# Cake-enhanced osmotic pressure in colloidal fouling

A reverse-osmosis membrane passes water at volume flux $J$ and rejects all salt. The coordinate $x$ runs towards the membrane, from $x=0$ at the outer edge of the salt film to $x=\delta$ at the membrane surface. The salt concentration is $c_b$ at $x=0$ and $c_m$ at $x=\delta$.

Premises for the whole chain:

- Transport is steady and one-dimensional, and $J>0$ is uniform.
- The salt diffuses in water with constant coefficient $D$.
- A colloid cake of thickness $d$ rests on the membrane inside the film, so $0\le d\le\delta$. The film edge stays at $x=0$ when the cake forms.
- The grains are impermeable and neither adsorb nor repel salt. Mechanical dispersion in the pores is left out of the model.

Fluxes are counted per total area and are positive towards the membrane.

## Problem 1. The film without a cake

Find $c_m/c_b$ for $d=0$, using the mass-transfer coefficient $k=D/\delta$.

**Predict first.** Salt arrives with the water but cannot leave through the membrane. What must the net salt flux be at each $x$?

**Solution.** In the steady state the net salt flux has the same value at each $x$. It is zero at the membrane, so it is zero throughout the film:

$$Jc-D\frac{dc}{dx}=0 .$$

Dividing by $Dc$ gives $d(\ln c)/dx=J/D$. Integration from $0$ to $\delta$ yields

$$\frac{c_m}{c_b}=e^{J\delta/D}=e^{J/k}.$$

The polarisation exponent of the clear film is $J/k$.

## Problem 2. Salt flux inside the cake

The cake has porosity $\varepsilon<1$, which is also the open fraction of each plane parallel to the membrane. The diffusive tortuosity factor $\tau\ge1$ is defined by the diffusive flux per open area, $-(D/\tau)\,dc/dx$, where $c$ is the concentration in the pore water. Find the zero-flux condition in the cake.

**Predict first.** The pores narrow the path for both water and salt. Does the porosity change the convective term, the diffusive term or both?

**Solution.** The mean pore velocity along $x$ is $J/\varepsilon$, because the whole volume flux passes through the open fraction. The salt flux per total area is

$$\varepsilon\left[\frac{J}{\varepsilon}\,c-\frac{D}{\tau}\frac{dc}{dx}\right]=Jc-\frac{\varepsilon D}{\tau}\frac{dc}{dx}.$$

The porosity cancels in the convective term and stays in the diffusive one. Setting the flux to zero gives

$$\frac{d\ln c}{dx}=\frac{J\tau}{\varepsilon D}.$$

The logarithmic gradient is steeper than in clear water by the factor $\tau/\varepsilon>1$.

The convention for $\tau$ matters. In straight pores inclined at angle $\theta$ to $x$, the gradient along the pore is $\cos\theta\,dc/dx$, and projecting the flux back on $x$ brings a second $\cos\theta$. Hence $\tau=1/\cos^2\theta$, which is the square of the ratio of path length to cake thickness.

## Problem 3. Joining the two layers

Find the polarisation exponent with the cake in place.

**Predict first.** The cake takes the place of clear water. Should the added term vanish when $\tau/\varepsilon\to1$?

**Solution.** Clear water fills $0<x<\delta-d$, and the cake fills $\delta-d<x<\delta$. The concentration is continuous at the cake surface, so the changes in $\ln c$ add:

$$\ln\frac{c_m}{c_b}=\frac{J(\delta-d)}{D}+\frac{J\tau d}{\varepsilon D}.$$

Collecting the terms in $d$ and using $\delta/D=1/k$ gives

$$\ln\frac{c_m}{c_b}=JB,\qquad B=\frac1k+\frac dD\left(\frac{\tau}{\varepsilon}-1\right).$$

The $-1$ removes the clear water that the cake displaced. With $\tau/\varepsilon=1$ the added term vanishes, as it must.

## Problem 4. From concentration to osmotic pressure

The salt dissociates fully into two ions and forms an ideal dilute solution. Find the osmotic pressure $\pi_m$ at the membrane surface, and its change with $d$ at fixed $J$.

**Predict first.** If one cake multiplies $\pi_m$ by a factor $G$, what does a cake of twice the thickness do at the same flux?

**Solution.** Van 't Hoff's law for this solution is $\pi=2RTc$, with $c$ the amount of salt per volume, $R$ the gas constant and $T$ the temperature. With $\pi_b=2RTc_b$,

$$\pi_m=\pi_b\,e^{JB}.$$

Relative to the clean membrane at the same flux, the cake multiplies $\pi_m$ by

$$G=\exp\left[\frac{Jd}{D}\left(\frac{\tau}{\varepsilon}-1\right)\right]>1 .$$

The exponent is proportional to $d$, so doubling the thickness changes the factor from $G$ to $G^2$, provided that $2d\le\delta$.

## Problem 5. Fixed flux or fixed pressure

The membrane obeys $J=A(p_s-\pi_m)$, where $A$ is its water permeance and $p_s$ the hydraulic pressure at its surface. Pressures are measured from the permeate side, where the salt-free water has zero osmotic pressure. The cake obeys Darcy's law with permeability $\kappa$ and water viscosity $\mu$, and the clear film has no pressure drop. Find the applied pressure $p$ for a given flux, then the flux for a given $p>\pi_b$.

**Predict first.** The pump holds $p$ at the value that gave flux $J_0$ on the clean membrane. Can the flux stay at $J_0$ after the cake forms?

**Solution.** Darcy's law gives $p-p_s=\mu Jd/\kappa$. Adding this drop to the membrane law,

$$p=aJ+\pi_b e^{JB},\qquad a=\frac1A+\frac{\mu d}{\kappa}.$$

The cake raises both $a$ and $B$, so holding $J_0$ would need a higher pressure. The right side increases with $J$; at fixed $p$ the flux must therefore fall below $J_0$.

To solve for $J$, set $w=B(p/a-J)$. Then $p-aJ=aw/B$ and $JB=Bp/a-w$, so the pressure balance becomes

$$w\,e^{w}=\frac{B\pi_b}{a}\,e^{Bp/a}.$$

The right side is positive, so $w$ is the principal Lambert function $W$ of it:

$$J=\frac pa-\frac1B\,W\!\left(\frac{B\pi_b}{a}\,e^{Bp/a}\right).$$

## Problem 6. An iron oxide cake in brackish water

The feed stage of an ultrapure water plant treats brackish water at 298 K with 40 mol/m³ of salt. The clean membrane runs at $J_0=$ 10 µm/s. A model iron oxide cake then forms. These parameters are assumed:

| Quantity | Assumed value |
|---|---|
| salt diffusivity $D$ | 1.5 × 10⁻⁹ m²/s |
| film thickness $\delta$ | 50 µm |
| cake thickness $d$ | 20 µm |
| porosity $\varepsilon$ | 0.4 |
| tortuosity factor $\tau$ | 1.5 |
| cake permeability $\kappa$ | 10⁻¹⁷ m² |
| water viscosity $\mu$ | 0.001 Pa s |
| membrane permeance $A$ | 10⁻¹¹ m/(Pa s) |

Find the rise in surface osmotic pressure at fixed flux, compare it with the hydraulic drop in the cake, and find the new flux at fixed applied pressure.

**Predict first.** Which costs more pressure at fixed flux: pushing water through this cake, or the salt held behind it?

**Solution.** The mass-transfer coefficient is $k=$ 30 µm/s. At flux $J_0$ the exponent rises from 0.333 to 0.700, which gives $G=$ 1.44.

The bulk osmotic pressure is 198 kPa. At fixed flux, the surface value goes from 277 kPa without the cake to 399 kPa with it. The rise is 123 kPa, while the hydraulic drop in the cake is 20 kPa. In this model the salt held behind the cake costs more pressure than the flow through it. The pump must add the sum of both, 143 kPa, to keep the flux.

The rise in surface osmotic pressure exceeds the hydraulic drop for every cake thickness $d>0$ up to the full film thickness, as the plot of both against $d$ shows. The flux is held at $J_0=$ 10 µm/s, and all parameters other than $d$ keep their values from the table. The hydraulic drop grows in proportion to $d$, while the osmotic rise steepens because $d$ enters its exponent.

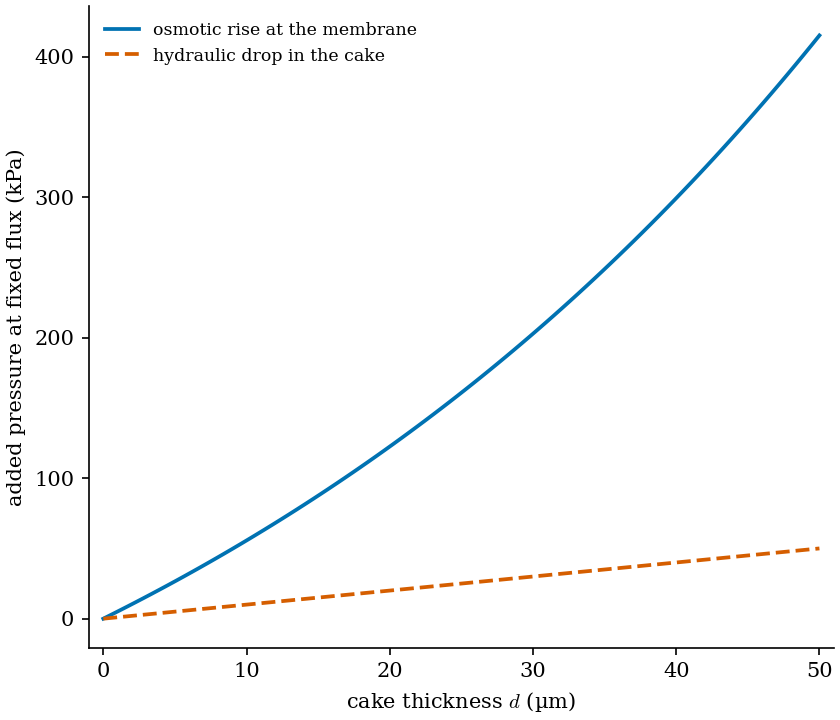

If the applied pressure instead stays at its clean value, 1280 kPa, the Lambert formula gives a flux of 8.89 µm/s, a loss of 11.1 percent. The surface osmotic pressure is then 369 kPa. It lies above the clean value and below the fixed-flux value, because the lower flux carries less salt to the membrane and reduces the exponent $JB$.

These numbers belong to the model cake with the assumed parameters. Within the stated premises, the result they apply is

$$\pi_m=\pi_b\exp\left\{J\left[\frac1k+\frac dD\left(\frac{\tau}{\varepsilon}-1\right)\right]\right\}.$$